# How much longer does a thicker oxide take to dissolve?

Dear colleague,

Your titanium getter film becomes active when oxygen from its surface oxide has moved far enough into the metal. Suppose the oxide has grown from 5 nm to 10, 20, 48 or 60 nm, while the film thickness and the activation temperature stay the same. **Does the activation time rise in proportion to the oxide thickness, faster, or slower?** I first argue for the sign and size of the effect, then calculate them.

## The model film

Let $N$ be the number of oxygen atoms in the oxide per unit film area, $x$ the depth below the outer surface, and $C(x,t)$ the number of dissolved oxygen atoms per volume. The premises are these:

1. The metal contains no oxygen at first. At $t=0$ the oxide releases all its oxygen at the plane $x=0$, and the temperature is constant from then on.
2. No oxygen crosses the outer surface in either direction.
3. The diffusivity depends on temperature alone, $D=D_0\exp(-E/kT)$, with $T$ the absolute temperature and $k$ Boltzmann's constant.
4. The surface counts as active once $C(0,t)$ has fallen to a threshold $C^*$, which does not depend on temperature.

The oxide has the same oxygen density $n$ at every thickness $d$, so $N=nd$. I take the following parameters as assumed:

- oxygen density in the oxide: $n=$ 6 × 10²² $\mathrm{cm^{-3}}$
- active threshold: $C^*=$ 3 × 10²¹ $\mathrm{cm^{-3}}$
- diffusion prefactor: $D_0=$ 0.5 $\mathrm{cm^2/s}$
- activation energy: $E=$ 2 eV

The film is 1000 nm thick and is held at 720 K. The times below therefore belong to this model film. To apply the formulas to your film, replace the assumed parameters by your own.

## Reasoning first

A thicker oxide supplies more oxygen, so the surface concentration at any given time is higher and the threshold is reached later. The sign is positive.

For the size, imagine the oxygen spread uniformly at the threshold concentration. It would fill a layer of depth

$$\ell=\frac{N}{C^*}.$$

Twice the oxygen needs twice this depth. Diffusion covers a depth proportional to $\sqrt{Dt}$, so twice the depth takes four times as long. While the metal is deep enough to act as a half-space, the activation time should rise as the square of the oxide thickness.

The rear face of the film changes this. If oxygen cannot leave there, it accumulates and keeps the surface concentration higher than in a half-space. The time must then rise faster than the square. If $\ell$ exceeds the film thickness $L$, even perfectly uniform mixing leaves the concentration above $C^*$, and the film does not activate at all.

## Calculation for a thick getter

In a half-space the diffusion equation is

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad \left.\frac{\partial C}{\partial x}\right|_{x=0}=0,\qquad \int_0^\infty C\,dx=N.$$

The problem contains no length except $\sqrt{Dt}$, and $C$ is proportional to $N$. The solution therefore has the form

$$C=\frac{N}{\sqrt{Dt}}\,f(\eta),\qquad \eta=\frac{x}{\sqrt{Dt}}.$$

Inserting this form gives

$$f''=-\tfrac12(f+\eta f')=-\tfrac12(\eta f)'.$$

One integration gives $f'+\eta f/2=\text{constant}$. The constant is zero because $f'(0)=0$. Hence $f=A\exp(-\eta^2/4)$, and the fixed amount of oxygen requires $A\sqrt{\pi}=1$. The profile is

$$C(x,t)=\frac{N}{\sqrt{\pi Dt}}\exp\!\left(-\frac{x^2}{4Dt}\right).$$

At the surface the exponential equals one. Setting $C(0,t)=C^*$ gives the activation time

$$\boxed{t_\infty=\frac{N^2}{\pi D\,C^{*2}}=\frac{n^2d^2}{\pi D_0C^{*2}}\exp\!\left(\frac{E}{kT}\right)}$$

where the subscript marks the half-space. This confirms the square: a relative change $\delta d/d$ that is small changes the time by $2\,\delta d/d$ to first order.

For the 5 nm oxide, $N=$ 3.00 × 10¹⁶ $\mathrm{cm^{-2}}$ and $\ell=$ 100 nm. At 720 K the model diffusivity is 5.01 × 10⁻¹⁵ $\mathrm{cm^2/s}$, so $t_\infty=$ 1.77 h.

## Calculation for the film

Now let the rear face at $x=L$ also block oxygen. The cosine functions $\cos(m\pi x/L)$ have zero slope at both faces, and each decays at the rate $m^2\pi^2D/L^2$. Oxygen released at $x=0$ contributes with weight $N$ to every cosine integral, which fixes the coefficients:

$$C(x,t)=\frac{N}{L}\left[1+2\sum_{m=1}^{\infty}e^{-m^2\pi^2Dt/L^2}\cos\frac{m\pi x}{L}\right].$$

With $s=Dt/L^2$, the surface concentration is $C(0,t)=(N/L)\,g(s)$, where

$$g(s)=1+2\sum_{m=1}^{\infty}e^{-m^2\pi^2s}.$$

Every term in the sum decreases with time, and $g$ approaches 1 from above. The threshold condition is

$$g(s)=\frac{C^*L}{N}=\frac{d_c}{d},\qquad d_c=\frac{C^*L}{n}.$$

It has one finite solution if $d<d_c$ and none if $d\ge d_c$. For the model film the critical oxide thickness is $d_c=$ 50 nm.

The same surface concentration follows from reflection. The blocked rear face is equivalent to image sources at $x=\pm2mL$ in an unbounded medium, so

$$g(s)=\frac{1}{\sqrt{\pi s}}\left[1+2\sum_{m=1}^{\infty}e^{-m^2/s}\right].$$

The leading 1 in the bracket is the half-space result. The other terms are positive, so the film always has a higher surface concentration than the half-space at the same time. Its activation time $t_L=sL^2/D$ is therefore longer than $t_\infty$. This form is convenient for thin oxides, for which $s$ is small; the cosine form is convenient near $d_c$.

## The predicted changes

Solving the threshold condition for each oxide gives these values at 720 K:

| Oxide thickness (nm) | Half-space time $t_\infty$ (h) | Film time $t_L$ (h) | $t_L$ relative to first row |
|---|---|---|---|
| 5 | 1.77 | 1.77 | 1 |
| 10 | 7.06 | 7.06 | 4 |
| 20 | 28.3 | 28.3 | 16.0 |
| 48 | 163 | 218 | 123 |
| 60 | 254 | no activation | none |

**From 5 to 10 nm.** The oxygen amount doubles and the time rises fourfold. The rear face does not alter the printed result.

**From 5 to 20 nm.** The oxygen amount rises fourfold and the time sixteenfold. The square law still describes the film to the printed precision.

**From 5 to 48 nm.** The square law predicts a factor of 92.2, but the film needs a factor of 123. The extra time comes from oxygen reflected at the rear face.

**From 5 to 60 nm.** The half-space formula still returns a finite time, but the film has no such time. After complete mixing its oxygen concentration is 3.60 × 10²¹ $\mathrm{cm^{-3}}$, which is above the threshold.

The plot below shows which oxide thickness belongs to each activation time, for the film of 1000 nm and for the half-space, both at 720 K. For thin oxides the two curves coincide. For thicker ones the film curve bends over and levels off towards $d_c$, so a little more oxide costs much more time, while the half-space curve continues through this limit.

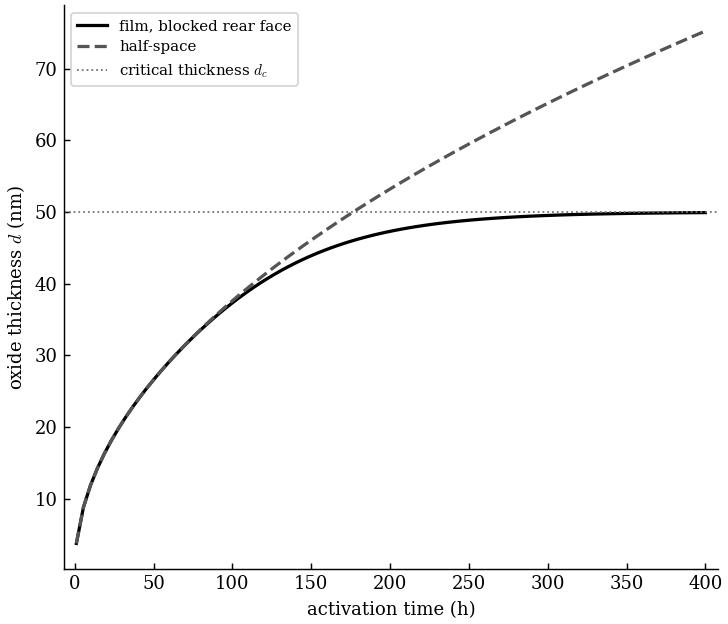

## How sharply the time rises near the limit

Near $d_c$ you can estimate the time by hand. Keep the first cosine term in $g$ and solve for $s$:

$$t_L\simeq\frac{L^2}{\pi^2D}\ln\frac{2}{d_c/d-1}.$$

For the 48 nm oxide this gives 218 h, compared with 218 h from the full condition. Differentiating the estimate gives the relative response to oxide thickness:

$$\frac{d\ln t_L}{d\ln d}\simeq\frac{d_c/d}{(d_c/d-1)\,\ln\!\left[2/(d_c/d-1)\right]}.$$

At 48 nm its value is 6.46. An oxide thicker by a small percentage thus lengthens activation by 6.46 times that percentage to first order. In the half-space the multiplier is 2. An error in your measured oxide thickness consequently matters more near the critical thickness.

## Can a hotter activation recover the lost time?

Below $d_c$ it can. The threshold condition fixes $s=Dt/L^2$, so a larger $D$ shortens the time in inverse proportion. Let $t_1$ be the original activation time at temperature $T_1$, and let $t_2$ be the time for the thicker oxide at that same temperature. To restore $t_1$, the diffusivity must rise by the factor $t_2/t_1$. The Arrhenius law then gives the new temperature $T_2$:

$$\frac{1}{T_2}=\frac{1}{T_1}-\frac{k}{E}\ln\frac{t_2}{t_1},$$

provided that the right-hand side is positive. To activate in 1.77 h, the model film needs the following temperatures:

- 10 nm oxide: 752 K
- 20 nm oxide: 788 K
- 48 nm oxide: 846 K

For the 60 nm oxide no temperature works within these premises. Temperature changes how fast oxygen spreads, but $d_c=C^*L/n$ contains no diffusivity. What helps is a thicker metal film: its thickness must exceed $nd/C^*$, which is 1200 nm for this oxide.

So my answer to the opening question is **faster than in proportion**. The time follows the square of the oxide thickness while the film acts as a half-space, rises more steeply as the film fills with oxygen, and ceases to exist at $d_c$. Before choosing a hotter activation, compare $N/C^*$ with the film thickness: that comparison decides whether heating can activate the film at all.